PROBLEM

An electron-multiplying register on a silicon image sensor has S = 604 stages and runs at mean gain G = 2. In each stage every electron either passes alone, with probability 1 − p, or releases one extra electron, with probability p. The value of p is the same in all stages, electrons multiply independently, and none is lost or added in any other way. The charge packets entering the register follow a Poisson distribution with mean N = 100 e⁻. The output amplifier is a model with an assumed response K = 3 µV per electron and an assumed noise v = 60 µV rms, independent of the charge and of the gain.

Find
(a) the multiplication probability p per stage,
(b) the variance-based excess noise factor F²,
(c) the mean and the rms noise of the output voltage,
(d) the mean input below which this gain improves the signal-to-noise ratio over the same register at p = 0.

Convention: F² = Var(n_out) / (G² Var(n_in)), where n_in and n_out are the electron numbers entering and leaving the register. F² multiplies a variance; an rms value is multiplied by F. Electron numbers are pure numbers, and the label e⁻ shows what is counted.

SOLUTION, AS COMMENTS IN THE MARGIN

[1] Beside "the gain is G = (1 + p)^S"

One electron leaves a stage as k electrons, with k = 1 or k = 2. The mean is

⟨k⟩ = (1 − p)·1 + p·2 = 1 + p.

Each stage multiplies the mean number by this factor, whatever the spread of the packet, so S stages give (1 + p)^S. Solving for p:

p = G^(1/S) − 1 = 2^(1/604) − 1 = 0.001148.

This answers (a).

[2] Beside "each stage adds noise"

The mean square of k is (1 − p)·1 + p·4 = 1 + 3p. Hence

Var(k) = 1 + 3p − (1 + p)² = p(1 − p).

The variance vanishes at p = 0 and also at p = 1, where every electron is doubled with certainty. The noise comes from the random number of electrons that multiply.

[3] Beside "the variances propagate"

Start with one electron, and let X_s be the number after s stages, with mean M_s = (1 + p)^s and variance V_s. If X_s = x is known, the next stage delivers a sum of x independent copies of k. That sum has mean (1 + p)x and variance p(1 − p)x. Independence puts x, and not x², into the variance.

The law of total variance adds the variance of the conditional mean to the mean of the conditional variance:

V_(s+1) = (1 + p)² V_s + p(1 − p) M_s, with V_0 = 0.

The first term is old noise, amplified. The second is new noise from the stage itself.

[4] Beside "summing over the stages gives"

Divide the recursion by M_(s+1)² = (1 + p)^(2s+2). The relative variance r_s = V_s/M_s² then obeys

r_(s+1) = r_s + p(1 − p)/(1 + p)^(s+2).

The old noise now carries the factor 1, so the recursion is a plain sum over s = 0 … S − 1. It is geometric with ratio 1/(1 + p):

r_S = [p(1 − p)/(1 + p)²] · (1 − 1/G) · (1 + p)/p
    = (1 − p)(G − 1) / ((1 + p)G).

The factor p cancels. This is why a small probability per stage does not by itself mean a small total noise: at fixed G, a smaller p comes with more stages.

The terms fall with s, so early stages weigh more. The first half of the register contributes the fraction

(1 − G^(−1/2)) / (1 − G^(−1)) = 1/(1 + G^(−1/2)) = 0.586

of r_S.

[5] Beside "therefore F² = 1 + r_S"

This step needs the Poisson input. A packet of n_in electrons gives a sum of n_in independent single-electron outputs, each with mean G and variance G² r_S. The law of total variance gives

Var(n_out) = G² Var(n_in) + ⟨n_in⟩ G² r_S.

For a Poisson input, Var(n_in) = ⟨n_in⟩ = N. Division by G²N leaves

F² = 1 + (1 − p)(G − 1) / ((1 + p)G).

If instead Var(n_in) = fN with f > 0, the same division gives F² = 1 + r_S/f. The factor defined here thus belongs to the register and its input together, while r_S belongs to the register alone.

With the data of the problem,

F² = 1.4989 and F = 1.224.

This answers (b).

[6] Beside "F² tends to 2"

Two limits are involved. Hold G fixed and let S → ∞. Then p = G^(1/S) − 1 → 0, and

F² → 2 − 1/G.

Letting G → ∞ afterwards gives 2. At G = 2 the many-stage limit is 1.50, and the finite register lies below it by

(1 − 1/G) · 2p/(1 + p) = 0.00115.

So the distance from 2 is set here by the low gain, not by the finite number of stages.

Large gain alone does not lead to 2 either. With p fixed and S → ∞, the gain diverges and F² → 2/(1 + p). Both small p and large G are needed.

[7] Beside "the output noise follows"

The mean output charge is GN = 200 e⁻, and its rms fluctuation is

G √(F²N) = 24.5 e⁻.

The response K turns these numbers into voltages:

mean signal: KGN = 600 µV,
charge noise: KG √(F²N) = 73.5 µV rms.

The amplifier noise is independent, so variances add:

total noise: √(K²G²F²N + v²) = 94.8 µV rms.

This answers (c).

[8] Beside "gain suppresses the amplifier noise"

In electrons at the amplifier, its noise is

σ = v/K = (60 µV)/(3 µV per e⁻) = 20 e⁻ rms.

Referred to the register input, it shrinks to σ/G. The Poisson variance, however, grows from N to F²N. The two total variances at the input are

with gain: F²N + σ²/G²,
at p = 0: N + σ².

The mean input signal is N in both cases, so the smaller variance has the better signal-to-noise ratio. Gain helps when

N(F² − 1) < σ²(1 − 1/G²).

Insert F² − 1 from comment [5] and cancel the common factor (G − 1)/G:

N < N* = σ² (G + 1)(1 + p) / (G(1 − p)) = 601 e⁻.

This answers (d). The given input of 100 e⁻ lies below N*. Its signal-to-noise ratio is

with gain: N/√(F²N + σ²/G²) = 6.33,
at p = 0: N/√(N + σ²) = 4.47.

The first value also follows from comment [7] as mean signal divided by total noise. For inputs above N*, the added multiplication noise outweighs the reduction in amplifier noise, and the register at p = 0 has the better ratio.

The plot below shows both signal-to-noise ratios against N, each divided by √N, the ratio of the Poisson input itself, for G = 2, S = 604 and σ = 20 e⁻ rms. The curves cross at N*. Towards large N the curve with gain levels off at 1/F = 0.817, while the one at p = 0 approaches 1.

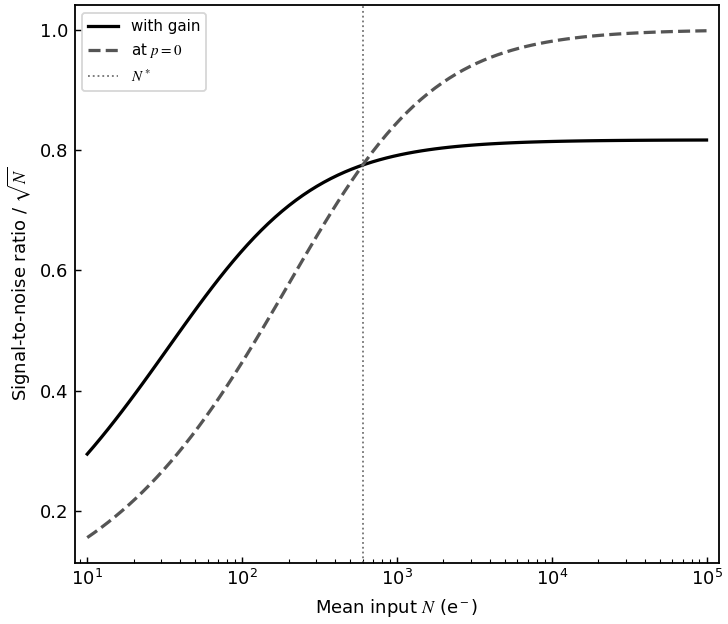

RESULTS

(a) p = 0.001148
(b) F² = 1.4989
(c) 600 µV mean, 94.8 µV rms
(d) N* = 601 e⁻, for the assumed amplifier